Dear colleague,

The sign of the refractive index of your wire and split-ring medium follows from passivity, and here is the derivation in full. I take fields of the form $\mathrm{Re}[\mathbf E\,e^{-i\omega t}]$ with $\omega>0$, and a linear, homogeneous, isotropic and local medium with $\mathbf D=\varepsilon_0\varepsilon\mathbf E$ and $\mathbf B=\mu_0\mu\mathbf H$. The relative constants are $\varepsilon=\varepsilon_1+i\varepsilon_2$ and $\mu=\mu_1+i\mu_2$. I write $k_0=\omega/c$ and $Z_0=\mu_0c$.

\textbf{Passivity.} Without free sources, Maxwell's equations read
\begin{equation}
\nabla\times\mathbf E=i\omega\mu_0\mu\mathbf H,\qquad
\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E .
\label{maxwell}
\end{equation}
The cycle-averaged energy flow is $\mathbf S=\frac12\mathrm{Re}(\mathbf E\times\mathbf H^*)$. Inserting (\ref{maxwell}) into $\nabla\cdot(\mathbf E\times\mathbf H^*)=\mathbf H^*\cdot\nabla\times\mathbf E-\mathbf E\cdot\nabla\times\mathbf H^*$ gives
\begin{equation}
-\nabla\cdot\mathbf S=\frac{\omega}{2}\left(\varepsilon_0\varepsilon_2|\mathbf E|^2+\mu_0\mu_2|\mathbf H|^2\right).
\label{loss}
\end{equation}
The right side is the absorbed power per volume. I take the medium to be passive with some loss in both responses, $\varepsilon_2>0$ and $\mu_2>0$, and reach the lossless case as a limit. The arguments $\alpha=\arg\varepsilon$ and $\beta=\arg\mu$ then both lie strictly between $0$ and $\pi$.

\textbf{Choice of the root.} Let the medium fill $z>0$, with the source at $z<0$. For normal incidence put $E_x=E_0e^{ink_0z}$. The first equation in (\ref{maxwell}) gives $H_y=nE_x/(Z_0\mu)$, and the second gives $nH_y=c\varepsilon_0\varepsilon E_x$. Together, with $\varepsilon_0\mu_0c^2=1$,
\begin{equation}
n^2=\varepsilon\mu .
\label{nsq}
\end{equation}
Since $0<\alpha+\beta<2\pi$, the number $n^2$ is not real and positive, so neither root is real. One of the two has $\mathrm{Im}\,n>0$. The other grows without bound as $z\to\infty$ and is discarded, because there is no source there.

Now define the square roots of $\varepsilon$ and $\mu$ separately, each in the upper half plane:
\begin{equation}
\sqrt\varepsilon=|\varepsilon|^{1/2}e^{i\alpha/2},\qquad
\sqrt\mu=|\mu|^{1/2}e^{i\beta/2}.
\end{equation}
Their product squares to $\varepsilon\mu$, and its argument $(\alpha+\beta)/2$ lies between $0$ and $\pi$. It is therefore the root with positive imaginary part:
\begin{equation}
n=n_1+in_2=\sqrt\varepsilon\,\sqrt\mu,\qquad n_2>0 .
\label{n}
\end{equation}
The wave impedance is
\begin{equation}
Z=\frac{E_x}{H_y}=Z_0\frac{\mu}{n}=Z_0\frac{\sqrt\mu}{\sqrt\varepsilon},\qquad
\arg Z=\frac{\beta-\alpha}{2}.
\label{Z}
\end{equation}
This argument lies between $-\pi/2$ and $\pi/2$, so $\mathrm{Re}\,Z>0$. The energy flow is
\begin{equation}
S_z=\frac12\mathrm{Re}(E_xH_y^*)=\frac{|E_x|^2}{2}\,\frac{\mathrm{Re}\,Z}{|Z|^2}>0 .
\end{equation}
The decaying wave thus carries energy away from the source, whatever the sign of $n_1$.

\textbf{Condition for negative phase velocity.} The phase $n_1k_0z-\omega t$ is constant on planes that move with velocity $c/n_1$. Phase and energy flow are antiparallel if and only if $n_1<0$. To express this through the material constants, use the sum formula for cosines:
\begin{eqnarray}
\varepsilon_1|\mu|+\mu_1|\varepsilon|
&=&|\varepsilon\mu|\,(\cos\alpha+\cos\beta)\nonumber\\
&=&2|\varepsilon\mu|\cos\frac{\alpha+\beta}{2}\cos\frac{\alpha-\beta}{2}.
\end{eqnarray}
By (\ref{n}) the first cosine is $n_1/|n|$, and by (\ref{Z}) the second is $\mathrm{Re}\,Z/|Z|$. With $|\varepsilon\mu|=|n|^2$,
\begin{equation}
\varepsilon_1|\mu|+\mu_1|\varepsilon|=2|n|\,n_1\,\frac{\mathrm{Re}\,Z}{|Z|}.
\label{identity}
\end{equation}
All factors beside $n_1$ on the right are positive, hence
\begin{equation}
n_1<0\quad\Longleftrightarrow\quad
\varepsilon_1|\mu|+\mu_1|\varepsilon|<0 .
\label{criterion}
\end{equation}
The imaginary part of (\ref{nsq}) gives a second form of the same condition:
\begin{equation}
\varepsilon_1\mu_2+\mu_1\varepsilon_2=2n_1n_2<0 .
\label{second}
\end{equation}
If $\varepsilon_1$ and $\mu_1$ are both negative, the condition is met. If neither is negative, it fails. If $\varepsilon_1<0<\mu_1$, it is met when $\mu_2/\mu_1>\varepsilon_2/|\varepsilon_1|$, so a lossy medium can have $n_1<0$ with one negative real part.

In the lossless limit with $\varepsilon$ and $\mu$ both negative, $\alpha$ and $\beta$ tend to $\pi$. Each square root becomes $i$ times a positive number, and $n=-\sqrt{|\varepsilon\mu|}$.

\textbf{Oblique incidence.} Let the wave arrive from vacuum at an angle $\theta$ to the normal, $0<\theta<\pi/2$, travelling towards positive $x$ and $z$. Put $s=\sin\theta$. Translation symmetry along the interface conserves $k_x=k_0s$. With $k_z=k_0q$ in the medium, Maxwell's equations require
\begin{equation}
q^2=\varepsilon\mu-s^2,\qquad \mathrm{Im}\,q>0,
\label{q}
\end{equation}
where the second statement again excludes growth at large $z$. As $s^2$ is real, the imaginary part of (\ref{q}) is $2\,\mathrm{Re}\,q\;\mathrm{Im}\,q=2n_1n_2$. The sign of $\mathrm{Re}\,q$ is therefore that of $n_1$ at every such angle: for $n_1<0$ the wavefronts in the medium move towards the interface.

The direction of the energy needs a separate step. For $\mathbf E$ along $y$ (TE), $\mathbf H=\mathbf k\times\mathbf E/(\omega\mu_0\mu)$, and
\begin{equation}
\mathbf S=\frac{|\mathbf E|^2}{2\omega\mu_0}\,\mathrm{Re}\,\frac{\mathbf k}{\mu}.
\label{S}
\end{equation}
To find the sign of $S_z$, write $q^2=\varepsilon'\mu$ with $\varepsilon'=\varepsilon-s^2/\mu$. Its imaginary part, $\varepsilon_2+s^2\mu_2/|\mu|^2$, is positive. The argument that led to (\ref{n}) and (\ref{Z}) applies with $\varepsilon'$ in place of $\varepsilon$. It gives $q=\sqrt{\varepsilon'}\sqrt\mu$ and $\mathrm{Re}(q/\mu)>0$, so $S_z>0$. The angle $\psi$ of the refracted energy ray, counted positive towards positive $x$, obeys
\begin{equation}
\tan\psi_{\rm TE}=\frac{s\,\mathrm{Re}(1/\mu)}{\mathrm{Re}(q/\mu)},\qquad
\mathrm{Re}\frac1\mu=\frac{\mu_1}{|\mu|^2}.
\label{psi}
\end{equation}
Equations (\ref{maxwell}) keep their form under $\mathbf E\to\mathbf H$, $\mathbf H\to-\mathbf E$ and $\varepsilon_0\varepsilon\leftrightarrow\mu_0\mu$, and so does $\mathbf S$. For $\mathbf H$ along $y$ (TM) this gives
\begin{equation}
\tan\psi_{\rm TM}=\frac{s\,\mathrm{Re}(1/\varepsilon)}{\mathrm{Re}(q/\varepsilon)} .
\label{psitm}
\end{equation}
The incident ray comes from the side $x<0$. The refracted ray stays on that side of the normal for TE if $\mu_1<0$, and for TM if $\varepsilon_1<0$. It does so for both polarisations when both real parts are negative, and then (\ref{criterion}) holds as well.

Snell's law follows in the lossless limit with $\varepsilon,\mu<0$ and $\varepsilon\mu>s^2$. There $q=-\sqrt{n^2-s^2}$ and $\tan\psi=s/q$ for both polarisations. Since $\cos\psi>0$, this means
\begin{equation}
\sin\theta=n\sin\psi,\qquad n<0,\quad \psi<0 .
\end{equation}

\textbf{Your copper medium at 10~GHz.} I represent the copper wires and split rings by a model medium that meets the premises above, with
\begin{equation}
\varepsilon=1-\frac{(f_p/f)^2}{1+i\gamma_e/f},\qquad
\mu=1-\frac{F}{1-(f_0/f)^2+i\gamma_m/f}.
\end{equation}
All its parameters are assumed: $f_p=14$~GHz and $\gamma_e=0.2$~GHz for the wires, and $F=0.3$, $f_0=9.5$~GHz and $\gamma_m=0.2$~GHz for the rings. At $f=10$~GHz they give
\begin{equation}
\varepsilon=-0.959+0.0392\,i,\qquad
\mu=-1.95+0.606\,i .
\end{equation}
The left side of (\ref{identity}) is $-3.84$. It is negative, so the phase velocity must be negative. Indeed (\ref{n}) and (\ref{Z}) yield
\begin{equation}
n=-1.38+0.238\,i,\qquad \mathrm{Re}\,Z/Z_0=1.45 .
\end{equation}
At normal incidence the phase velocity is $-0.724\,c$, directed towards the source, while the field amplitude falls by a factor $e$ over 20.0~mm away from it.

The plot below shows $n_1$ and $n_2$ against frequency above the ring resonance at $f_0=9.5$~GHz, with all model parameters held at the values above. Throughout this range $n_1$ is negative, and its magnitude falls as $f$ rises. At the marked frequency, 11.3~GHz, $\mu_1$ turns positive while $n_1$ stays negative, as (\ref{second}) allows for a lossy medium with $\varepsilon_1<0$.

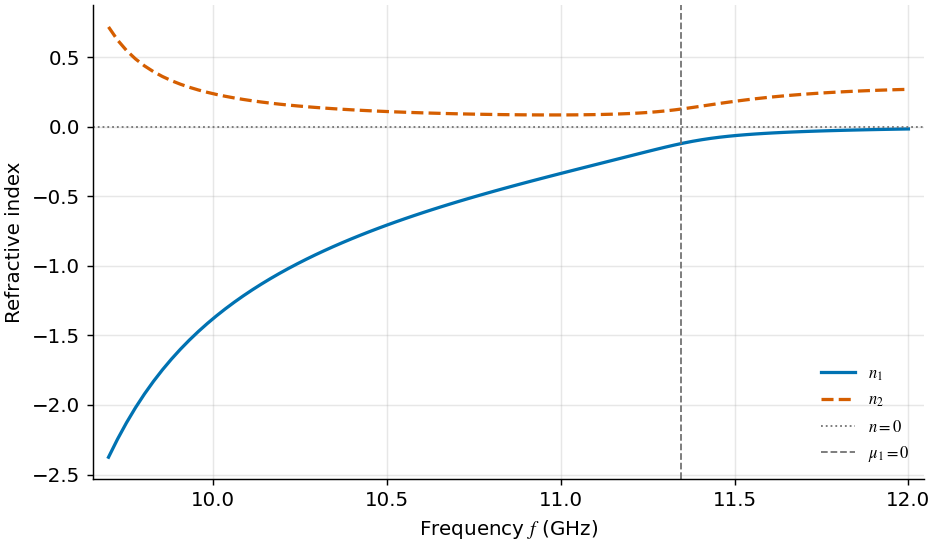

For incidence at $30^\circ$, (\ref{psi}) and (\ref{psitm}) give $\psi_{\rm TE}=-20.1^\circ$ and $\psi_{\rm TM}=-21.0^\circ$. In this model both energy rays are refracted to the side of the normal from which the beam arrived.

With best regards,

Your colleague from theory